# Margin comments on the O-lattice equation: how a misfit network responds

**The question.** An fcc metal film lies cube on cube on the (001) face of a rock-salt oxide, as a model of Ag or Cu on MgO(001). A square network of dislocations with spacing $D$ takes up the difference between the lattice parameters $a_m$ of the metal and $a_o$ of the oxide. In which direction, and by how much, does the network change when the metal is exchanged, the film is strained, the stack is heated, the film is twisted or slid, or a second oxide site counts as a match?

Comments 1 to 5 establish the relations. Comments 6 to 12 apply them, one change at a time.

## 1. At "O-point": what is being compared

Both crystals are treated as homogeneous lattices that extend through all space and share a lattice point at the origin. The reference is the fcc Bravais lattice of the oxide, placed on the sublattice over which a metal atom is taken to be in registry. A nonsingular matrix $A$ carries it into the metal lattice.

A point $\mathbf x$ has the same coordinates in the basis of the metal as $A^{-1}\mathbf x$ has in the basis of the oxide. It therefore occupies the same position within a cell of both lattices when $\mathbf x$ and $A^{-1}\mathbf x$ differ by a lattice vector $\mathbf b$ of the oxide:

$$M\mathbf x=\mathbf b,\qquad M=I-A^{-1}.\tag{1}$$

This is Bollmann's equation, and its solutions are the O-points. They need not be atomic sites. If $\mathbf x$ is a metal site, $M\mathbf x$ is its displacement from its partner site $A^{-1}\mathbf x$ in the oxide, so $M\mathbf x$ measures the local disregistry.

The two lattices do not determine $A$: applying a symmetry rotation of the reference lattice first gives the same metal lattice and a different $M$. We pair each cube axis of the oxide with the nearest cube axis of the metal, which restricts a twist $\theta$ about [001] to $|\theta|<\pi/4$.

## 2. At "points, lines, planes": which vectors take part

Equation (1) has a solution when $\mathbf b$ lies in the range of $M$, and none otherwise. Two solutions for the same $\mathbf b$ differ by a null vector of $M$, and the null space has dimension $3-\operatorname{rank}M$.

- At rank 3, each lattice vector gives one point.
- At rank 2, the range is a plane, and each lattice vector in that plane gives a line.
- At rank 1, the range is a line, and each lattice vector on that line gives a plane.

Take $x$ along $[110]$, $y$ along $[\bar110]$ and $z$ along $[001]$, with the interface at $z=0$. The oxide lattice vectors in this plane form a square net spanned by $\mathbf b_1=\tfrac12a_o[110]$ and $\mathbf b_2=\tfrac12a_o[\bar110]$, of length $b=a_o/\sqrt2$. The corresponding length in the metal is $b_m=a_m/\sqrt2$. Define the misfit as

$$f=\frac{a_o-a_m}{a_m},$$

which is positive when the metal has the smaller cell. With $R(\theta)$ a counterclockwise rotation about $z$, a cubic film has $A=R(\theta)/(1+f)$ and

$$M=\begin{pmatrix}1-(1+f)\cos\theta&-(1+f)\sin\theta&0\\(1+f)\sin\theta&1-(1+f)\cos\theta&0\\0&0&-f\end{pmatrix}.$$

The in-plane block is a rotation multiplied by a factor $\kappa$, where

$$\kappa^2=f^2+4(1+f)\sin^2\frac\theta2,\qquad \det M=-f\kappa^2.\tag{2}$$

A nonzero misfit thus gives O-points. A pure twist gives rank 2, with O-lines along [001]. Rank 1 appears in comment 7.

## 3. At "cell walls": from geometry to dislocations

Assign to each point $\mathbf x$ the lattice vector nearest to $M\mathbf x$. The points with the same assignment form a cell around an O-point. Dislocations enter through a further premise: the interface restores registry inside each cell and gathers the mismatch on the walls, while the mean lattice parameters stay as they are. The Burgers vector of a wall is defined as the change of the assigned vector on crossing it.

For $\mathbf x$ in the interface, $M\mathbf x$ lies in the plane $z=0$. Every point of that plane is within $a_o/2$ of a point of the square net, whereas the lattice points outside the plane are at least $a_o/2$ away. The square net therefore suffices to make the assignment.

Introduce the dual vectors $\mathbf g_i=\mathbf b_i/b^2$, for which $\mathbf g_i\cdot\mathbf b_j=\delta_{ij}$. Expanding the disregistry in the basis $\mathbf b_i$ gives

$$M\mathbf x=\sum_{i=1}^2\mathbf b_i\,(\mathbf N_i\cdot\mathbf x),\qquad \mathbf N_i=M^{\mathsf T}\mathbf g_i.\tag{3}$$

The assigned vector jumps by $\mathbf b_i$ wherever $\mathbf N_i\cdot\mathbf x$ passes a half-integer. The interface therefore cuts the walls in two families of straight lines, with normals along $\mathbf N_i$ and spacings $D_i=1/|\mathbf N_i|$.

A probe vector $\mathbf p$ in the interface crosses $\mathbf N_i\cdot\mathbf p$ lines of family $i$, counted with sign and to within one line. By (3), its mean Burgers vector content is $\mathbf B=(I-A^{-1})\mathbf p$. This is the Frank–Bilby equation. Since $|\mathbf N_i|=\kappa/b$, both families have the spacing

$$D=\frac{b}{\sqrt{f^2+4(1+f)\sin^2(\theta/2)}}.\tag{4}$$

A pure twist gives $D=b/(2|\sin(\theta/2)|)$, and a pure misfit gives $D=b/|f|$.

## 4. At "$b/|f|$": which $b$ goes with which $f$

At $\theta=0$, equation (4) can be written symmetrically:

$$\frac1D=\left|\frac1{b_m}-\frac1b\right|.\tag{5}$$

One period is the distance over which one crystal gains one atomic row on the other. No expansion in $f$ has been made, provided that the oxide length $b$ is paired with the misfit defined above. The mixed pairing $b_m/|f|$ gives $D/(1+f)$.

Logarithmic differentiation of (5) gives, for either sign of $f$,

$$\frac{\delta D}{D}=G\,\frac{\delta b_m}{b_m}+(1-G)\,\frac{\delta b}{b},\qquad G=\frac{a_o}{a_o-a_m}=\frac{1+f}{f}.\tag{6}$$

We call $G$ the gain. For $f>0$ it equals $D/b_m$, the number of metal rows in one period, and $G-1$ is the number of oxide rows. Neither has to be an integer. For a metal with the larger cell, $G$ is negative.

## 5. At "spacing": the same vector in reciprocal space

Reciprocal vectors are written without the factor $2\pi$. The metal partner of $\mathbf g_i$ is $(A^{-1})^{\mathsf T}\mathbf g_i$, so

$$\mathbf N_i=\mathbf g_i-(A^{-1})^{\mathsf T}\mathbf g_i$$

is the separation of corresponding points of the two reciprocal nets.

In cubic indices $\mathbf g_1$ is 110. The fcc lattice factor $1+(-1)^{h+k}+(-1)^{h+l}+(-1)^{k+l}$ vanishes there and equals 4 at 220. The first Bragg reflection along this direction is thus $2\mathbf g_1$. Its metal and oxide spots are $2/D$ apart, and the beat period of the two sets of 220 planes is $D/2$, half the dislocation spacing.

## 6. First change: exchange the metal

The model oxide has an assumed lattice parameter of 0.42 nm and an assumed linear expansion coefficient $\alpha_o$ of 10 ppm/K. It is taken to be unstrained by the film. Two model films have assumed lattice parameters of 0.41 nm (film S, small misfit) and 0.36 nm (film L, large misfit).

Film S takes compiled values for Ag and film L those for Cu: expansion coefficients $\alpha_m$ at 293 K from Kaye and Laby, and room-temperature elastic constants listed by Blaschke. All the results below belong to these models. The starting state is untwisted and free of mean stress, and from here on $f$, $G$ and $D_0$ denote its misfit, gain and spacing.

*Reasoning.* By (5), $D_0=b\,b_m/(b-b_m)$ for $f>0$. Going from S to L multiplies the difference in the denominator by 6, so the spacing should fall by about that factor.

*Calculation.*

| Quantity | Film S | Film L |
|---|---|---|
| $\alpha_m$ (ppm/K) | 18.9 | 16.5 |
| $C_{11}$ (GPa) | 123.99 | 168.3 |
| $C_{12}$ (GPa) | 93.67 | 121.2 |
| Misfit $f$ (%) | 2.44 | 16.7 |
| Gain $G$ | 42 | 7 |
| Spacing $D_0$ (nm) | 12.2 | 1.78 |

The spacing falls by a factor of 6.83. The additional factor of 1.14 comes from $b_m$ in the numerator. The mixed pairing of comment 4 would underestimate $D_0$ by the fraction $1/G$, which is 2.38 % for S and 14.3 % for L.

## 7. Second change: strain the film

*Reasoning.* Give the film a mean strain $\varepsilon$ in both in-plane directions. Tension moves its row spacing towards that of the oxide, so fewer extra rows are needed and the network opens. Compression closes it. Equation (6) predicts $\delta D/D_0\approx G\varepsilon$.

*Calculation.* Replacing $b_m$ by $b_m(1+\varepsilon)$ turns the misfit into $(f-\varepsilon)/(1+\varepsilon)$. For $\varepsilon<f$,

$$D=\frac{b(1+\varepsilon)}{f-\varepsilon},\qquad \frac{D-D_0}{D_0}=\frac{G\varepsilon}{1-\varepsilon/f}.\tag{7}$$

The table gives the change of spacing in percent.

| Strain | S, estimate | S, from (7) | L, estimate | L, from (7) |
|---|---|---|---|---|
| Tension of 0.5 % | 21 | 26.4 | 3.50 | 3.61 |
| Compression of 0.5 % | −21 | −17.4 | −3.50 | −3.40 |

The denominator in (7) makes tension more effective than an equal compression. It also shows that the linear estimate requires $|\varepsilon|\ll f$.

*The rank can change on the way.* A strain normal to the interface alters $M_{zz}$ and leaves (3) untouched. Suppose that the normal lattice parameter of the film differs from $a_o$, so that $M_{zz}\ne0$. At $\varepsilon=f$ the in-plane block vanishes and $M$ has rank 1. The O-planes lie parallel to the interface, which cuts no wall: the film is coherent.

If the film is instead stretched along $x$ with its length along $y$ held fixed, $D_1$ follows (7) and $D_2$ remains $D_0$. At $\varepsilon=f$ the rank is then 2. The O-lines run along $x$, and a single family of dislocations survives between them.

## 8. Third change: heat the stack

Let each lattice parameter vary as $a(1+\alpha\,\Delta T)$, with the expansion coefficients and elastic constants taken as independent of temperature. The answer depends on whether the number of dislocations can change.

*Reasoning for a free network.* Let the film stay free of mean stress. Heating then consists of a common dilation, which enlarges the whole pattern, and an excess expansion of the metal, which enters the geometry as the stretch of comment 7 does. Equation (6) gives

$$\frac{\delta D}{D_0}\approx\left[\alpha_o+G(\alpha_m-\alpha_o)\right]\Delta T.$$

Both films have $G>0$ and $\alpha_m>\alpha_o$, so both networks open. For a rise of 300 K the estimates are 11.5 % for S and 1.67 % for L. With $G<0$, the network would close if $|G|(\alpha_m-\alpha_o)$ exceeded $\alpha_o$.

*Calculation.* The ratio $a_m/a_o$ is multiplied by $1+\eta$. Applying (7) with $\eta$ in place of $\varepsilon$, followed by the common dilation, gives

$$\frac{D}{D_0}=\frac{1+\alpha_m\Delta T}{1-\eta/f},\qquad \eta=\frac{(\alpha_m-\alpha_o)\Delta T}{1+\alpha_o\Delta T}.\tag{8}$$

The spacing grows by 12.9 % for S and by 1.68 % for L.

*A pinned network.* If the number of dislocations per oxide row is held fixed, so is the misfit. The spacing then follows the oxide and grows by $\alpha_o\Delta T$, or 0.300 %, for both films. The excess expansion is cancelled by an elastic strain $\varepsilon_e=-\eta/(1+\eta)$, so the film must be in compression.

In linear elasticity with a free top surface, the condition $\sigma_{zz}=2C_{12}\varepsilon_e+C_{11}\varepsilon_{zz}=0$ fixes the normal strain. The mean in-plane stress $(C_{11}+C_{12})\varepsilon_e+C_{12}\varepsilon_{zz}$ becomes

$$\sigma=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon_e.$$

With tension counted as positive, this is −202 MPa for S and −223 MPa for L. The gain does not enter the stress.

## 9. Fourth change: twist the film

*Reasoning.* Use the reciprocal picture of comment 5. Before the twist, the metal point lies a distance $f/b$ beyond the oxide point, on the same ray from the origin. A small twist moves it sideways by $(1+f)\theta/b$, which is $G\theta$ times the original separation. The network should therefore turn by about $G\theta$, in the same sense as the film when $f>0$.

The sideways step adds in quadrature and lengthens the separation by the fraction $G^2\theta^2/2$. The metal point also moves on a circle, and its inward displacement removes the fraction $G\theta^2/2$. The spacing is the inverse of the separation, so

$$\frac{\delta D}{D_0}\approx-\tfrac12G(G-1)\,\theta^2.$$

The network closes for either sense of twist. Its orientation responds in first order and its spacing in second order.

*Calculation.* The spacing follows from (4). For the orientation, let $\varphi$ be the angle from the $x$ axis to $-\mathbf N_1$. Equation (3) gives

$$\frac bD\cos\varphi=(1+f)\cos\theta-1,\qquad \frac bD\sin\varphi=(1+f)\sin\theta.\tag{9}$$

For a twist of 1° the results are as follows.

| Quantity | S, estimate | S, calculated | L, estimate | L, calculated |
|---|---|---|---|---|
| Change of spacing (%) | −26.2 | −19.0 | −0.640 | −0.634 |
| Rotation $\varphi$ (degrees) | 42 | 36.4 | 7 | 6.97 |

The expansion parameter is $G\theta$, with $\theta$ in radians. It is 0.733 for S and 0.122 for L, and the estimates are correspondingly closer for L. By (4), the spacing is halved when $\sin(\theta/2)=\sqrt3\,f/(2\sqrt{1+f})$, which requires 2.39° for S and 15.4° for L.

Equation (4) carries the spacing beyond the range of the estimate, and the figure shows it against the twist on logarithmic axes, with the misfit held at 2.44 % for S and 16.7 % for L. Each film stays near its own $D_0$ while $G\theta\ll1$ and then bends over to run close to the pure-twist spacing $b/(2\sin(\theta/2))$. Film S, with the larger gain, leaves its plateau first, and at large twists the two spacings, which began a factor of 6.83 apart, are nearly equal.

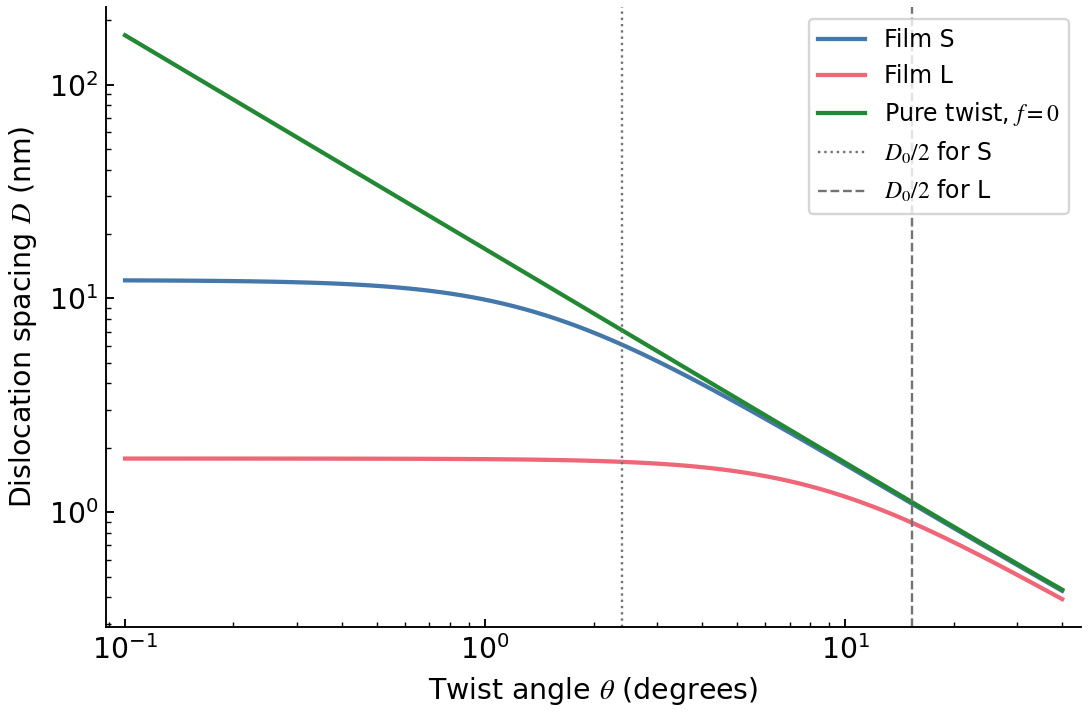

The Burgers vectors belong to the oxide lattice and do not turn with the lines. Each dislocation, of pure edge character at $\theta=0$, thus acquires a screw component $b|\sin\varphi|$. At a twist of 1° this component is the fraction 0.594 of $b$ for S and 0.121 for L.

## 10. Fifth change: slide the film

*Reasoning.* Count rows from an O-point of the untwisted interface. For $f>0$, the $n$th metal row falls short of its oxide partner by $n(b-b_m)$. A forward slide $u$ brings the place with $n=u/(b-b_m)$ into registry, and that place lies at $nb=Gu$. The pattern should move forward by $Gu$ and keep its spacing.

*Calculation.* After an in-plane translation $\mathbf u$ of the metal, the partner of $\mathbf x$ is $A^{-1}(\mathbf x-\mathbf u)$, and (1) becomes $M\mathbf x=\mathbf b-A^{-1}\mathbf u$. The matrix $M$ is unchanged, and so is $D$. Every O-point moves by

$$\Delta\mathbf x=-M^{-1}A^{-1}\mathbf u=G\,\mathbf u,$$

where the last step uses $A^{-1}=(1+f)I$ and $M=-fI$. A slide of 0.01 nm moves the network by 0.420 nm for S and by 0.0700 nm for L. A slide by $b_m$ along $x$ restores the metal lattice and moves the network by $Gb_m=D_0$, one full period.

## 11. Sixth change: admit a second site

In rock salt the cation sublattice is the anion sublattice shifted by $\tfrac12a_o[100]$. So far one of the two has defined registry. Suppose now that a metal atom is matched equally well over either.

*Reasoning.* The Burgers vector content $M\mathbf p$ is unchanged, because neither lattice has changed. Shorter Burgers vectors are now allowed, so more lines are needed to carry that content and the spacing must fall.

*Calculation.* The allowed in-plane vectors form a square net spanned by $\tfrac12a_o[100]$ and $\tfrac12a_o[010]$. Its side is $b/\sqrt2$, and it is turned by $\pi/4$ from the former net. The construction of comment 3, applied to this net at $\theta=0$, gives lines along $\langle100\rangle$ with spacing

$$D'=\frac{a_o}{2|f|}=\frac{D_0}{\sqrt2}.$$

This is 8.61 nm for S and 1.26 nm for L, a fall of 29.3 % for both.

The dual vectors are now 200 and 020, whose splitting is $1/D'$. The Bragg positions of the two mean lattices are the same for both networks. They determine $M$, and the premise about equivalent sites determines which network carries it.

## 12. Reading the response backwards

A reduced spacing does not identify its cause. Equating (4) and (7) shows that a twist gives the same $D$ as the strain

$$\varepsilon^*=\frac{f-\kappa}{1+\kappa}.$$

The twist of 1° thus has the same effect on the spacing as a compression of 0.556 % in film S, or of 0.0910 % in film L.

The direction of $\mathbf N_1$ separates the two causes, since an equal strain in both in-plane directions leaves $\varphi=0$ and a twist does not. When the length and direction of $\mathbf N_1$ are both known, (9) can be solved for the misfit and twist actually present:

$$1+f=\sqrt{1+2\frac bD\cos\varphi+\frac{b^2}{D^2}},\qquad \tan\theta=\frac{b\sin\varphi}{D+b\cos\varphi}.$$